Kirk effect in an n-p-n transistor: critical current and current-induced base width

1. Geometry and signs

I put x = 0 at the edge between the p-type base and the n⁻ collector. The collector fills 0 < x < W_C, and the n⁺ subcollector starts at x = W_C. Electrons cross the collector in the +x direction, so the conventional current runs in the −x direction. I write J > 0 for its magnitude per unit area and q > 0 for the elementary charge.

The collector is positive with respect to the base, so the electric field component E_x is negative in the normal state. I therefore work with

F(x) = −E_x(x).

The force on an electron is −qE_x = qF. Positive F thus drives electrons toward the subcollector.

V_CB is the applied collector-base voltage, positive in reverse bias. V_bi is the built-in electrostatic potential difference between the neutral base and the neutral subcollector. I abbreviate

V = V_bi + V_CB, with V > 0.

2. Premises

(a) The problem is one-dimensional and steady. There is no generation or recombination in the collector, so J is the same at every x.

(b) The donors, of uniform density N_C, are fully ionised, and the permittivity ε is uniform.

(c) In the collector's space-charge region the electrons move with the saturated velocity v_s at every point, including its edges. Diffusion there is left out.

(d) I set the voltage drops inside the original base and the subcollector to zero. The full V then lies across 0 < x < W_C.

(e) Base and collector are the same semiconductor, so there is no band offset at x = 0 to block holes.

(f) Holes are absent from the space-charge region. Where they enter the collector, they form a neutral layer with a sharp edge. I set the field in this layer to zero, along with the voltage across it and across its boundary with the original base.

3. Charge and field without holes

From J = q n v_s and premises (a) and (c), the electron density in the space-charge region is uniform:

n = J/(q v_s).

The charge density is q(N_C − n), and Gauss's law reads

ε dE_x/dx = q(N_C − n).

With E_x = −F and the abbreviation J₀ = q v_s N_C this becomes

dF/dx = q(n − N_C)/ε = (J − J₀)/(ε v_s).   (1)

At J = J₀ the electrons cancel the donor charge and the field is uniform. Above J₀ the net charge is negative and F rises toward the subcollector.

Integrating (1) from the base edge gives

F(x) = F(0) + (J − J₀)x/(ε v_s).   (2)

The potential difference fixes F(0):

V = −∫₀^{W_C} E_x dx = ∫₀^{W_C} F dx = F(0)W_C + (J − J₀)W_C²/(2ε v_s).

Hence

F(0) = V/W_C − (J − J₀)W_C/(2ε v_s).   (3)

Putting x = W_C in (2) gives the field at the other end:

F(W_C) = V/W_C + (J − J₀)W_C/(2ε v_s).   (4)

A linear function is non-negative on an interval when both its end values are. So (2) describes a collector with F ≥ 0 throughout when

|J − J₀| ≤ 2ε v_s V/W_C².   (5)

4. Critical current

By (3), F(0) falls linearly as J grows. It starts from V/W_C at J = J₀ and reaches zero at the upper end of range (5). Calling that current J_K, I get

J_K = J₀ + 2ε v_s V/W_C²,

or, with J₀ written out,

J_K = q v_s [N_C + 2ε(V_bi + V_CB)/(q W_C²)].   (6)

The first term is the current whose electrons cancel the donors. The second is the further current whose uncompensated electrons support the voltage V with zero field at the base edge.

5. Why holes must enter above J_K

Suppose J > J_K and the collector still holds no holes. Equation (1) then fixes the slope of F across the whole collector. If F(0) were non-negative, the voltage would satisfy

∫₀^{W_C} F dx ≥ (J − J₀)W_C²/(2ε v_s) > (J_K − J₀)W_C²/(2ε v_s) = V.

This contradicts the fixed voltage. F(0) would therefore have to be negative, and the force near the base would point back toward the base. Electrons drifting toward the subcollector at v_s would then move against the force that is supposed to drive them. The hole-free solution is inconsistent with saturated drift.

Additional positive charge is needed to shorten the region of net negative charge. The base supplies it as holes, which premise (e) lets into the collector. By premise (f) they fill a layer 0 < x < w, where

p = n − N_C.

Here n is the local electron density in the layer, which need not equal J/(q v_s); p ≥ 0 requires n ≥ N_C. The layer is neutral and joined to the base, so the neutral base has become wider by w.

6. Current-induced base width

In the layer F = 0. There is no sheet charge at x = w, so F is continuous there and F(w) = 0. For w < x < W_C the holes are absent and (1) holds again. Its solution is

F(x) = (J − J₀)(x − w)/(ε v_s).   (7)

All of V now lies across the remaining length W_C − w:

V = ∫_w^{W_C} F dx = (J − J₀)(W_C − w)²/(2ε v_s).   (8)

I solve for the length. Since w ≤ W_C, the positive root applies:

W_C − w = √[2ε v_s V/(J − J₀)].

From (6), 2ε v_s V = (J_K − J₀)W_C². Substitution gives

w = W_C {1 − √[(J_K − q v_s N_C)/(J − q v_s N_C)]}, for J ≥ J_K.   (9)

7. Checks and consequences

At J = J_K the root equals 1 and w = 0, so (9) joins the unwidened state continuously. As J → ∞ at fixed V, the root tends to zero and w → W_C.

Differentiating (9) gives

dw/dJ = (W_C/2)(J_K − J₀)^{1/2}(J − J₀)^{−3/2}.

This is positive, so the base widens steadily with current. Just above threshold the slope is W_C/[2(J_K − J₀)], whereas below threshold w = 0 and the slope is zero. The model therefore has a kink at J_K.

The largest field sits at the subcollector. Equations (7) and (8) combine to

F(W_C) = 2V/(W_C − w).   (10)

At fixed V this field rises as the base widens, because the same voltage lies across a shorter length.

Setting w = 0 in (8) gives the collector-base voltage at which a chosen current J > J₀ is just critical:

V_CB,crit = (J − J₀)W_C²/(2ε v_s) − V_bi.   (11)

At a higher V_CB, (6) puts J_K above the chosen current and the base is not widened.

8. Illustration: GaAs HBT

I take a model HBT with a GaAs base and a GaAs collector, so that premise (e) holds at the base-collector junction. The given data are

W_C = 700 nm,
N_C = 2 × 10¹⁶ cm⁻³,
V_CB = 2 V,
J = 6 × 10⁴ A/cm².

The static dielectric constant of GaAs is 12.87 (compiled value at 300 K, Rakita 2019), and ε is this number times ε₀. I assume a saturated velocity v_s = 10⁷ cm/s and a built-in potential V_bi = 1.4 V. The results below are those of this model device.

The total voltage is V = 3.40 V. The two parts of the critical current are

J₀ = q v_s N_C = 3.204 × 10⁴ A/cm²,
2ε v_s V/W_C² = 1.581 × 10⁴ A/cm².

Their sum is

J_K = 4.786 × 10⁴ A/cm².

At this current the electron density in the collector is J_K/(q v_s) = 2.99 × 10¹⁶ cm⁻³, which exceeds N_C, as a field rising toward the subcollector requires.

The chosen J lies above J_K, so (9) applies. The ratio under the root is

(J_K − J₀)/(J − J₀) = 0.566,

and the current-induced base width is

w = 174 nm.

This is a fraction 0.248 of the collector. The space-charge region keeps a length W_C − w = 526 nm, and by (10) the field at the subcollector is 1.29 × 10⁵ V/cm. At J_K, with the same V, it would be 9.71 × 10⁴ V/cm.

By (11), the chosen current becomes just critical at V_CB = 4.61 V. Raising the collector-base voltage from 2 V to this value removes the widening in the model.

How does the collector-base voltage change the onset and the growth of the base widening? The plot shows w against J for V_CB = 1 V, 2 V and 4 V, with W_C = 700 nm, N_C = 2 × 10¹⁶ cm⁻³ and the other parameters of the model device held fixed. Each curve leaves zero with a kink at its own J_K and then rises ever more slowly; a higher V_CB moves the kink to a larger current and leaves a narrower induced base above it.

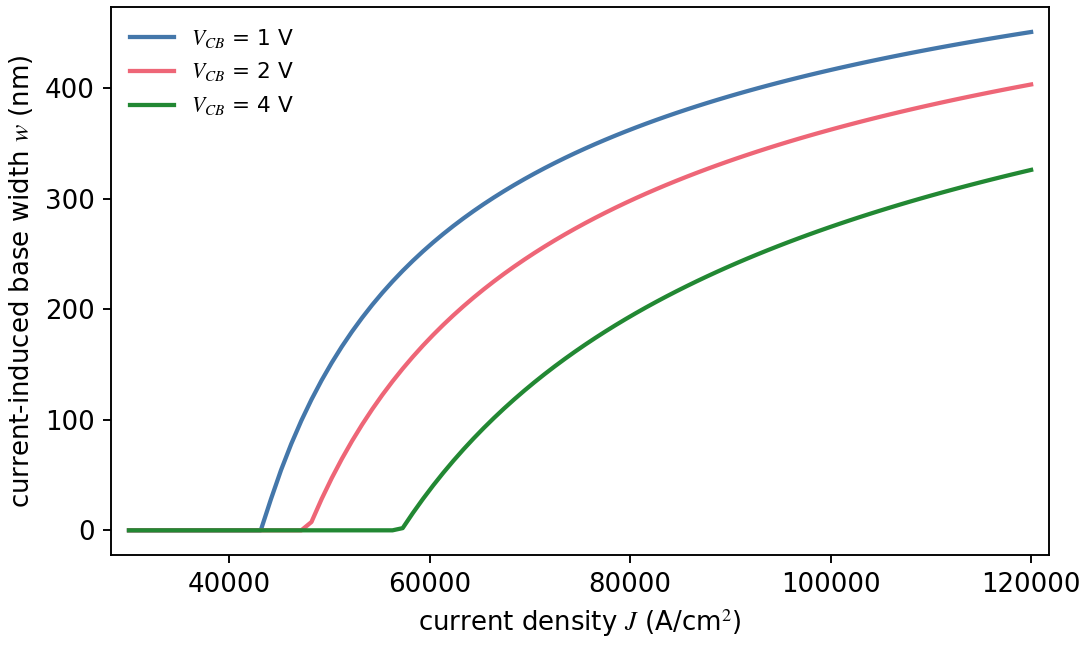

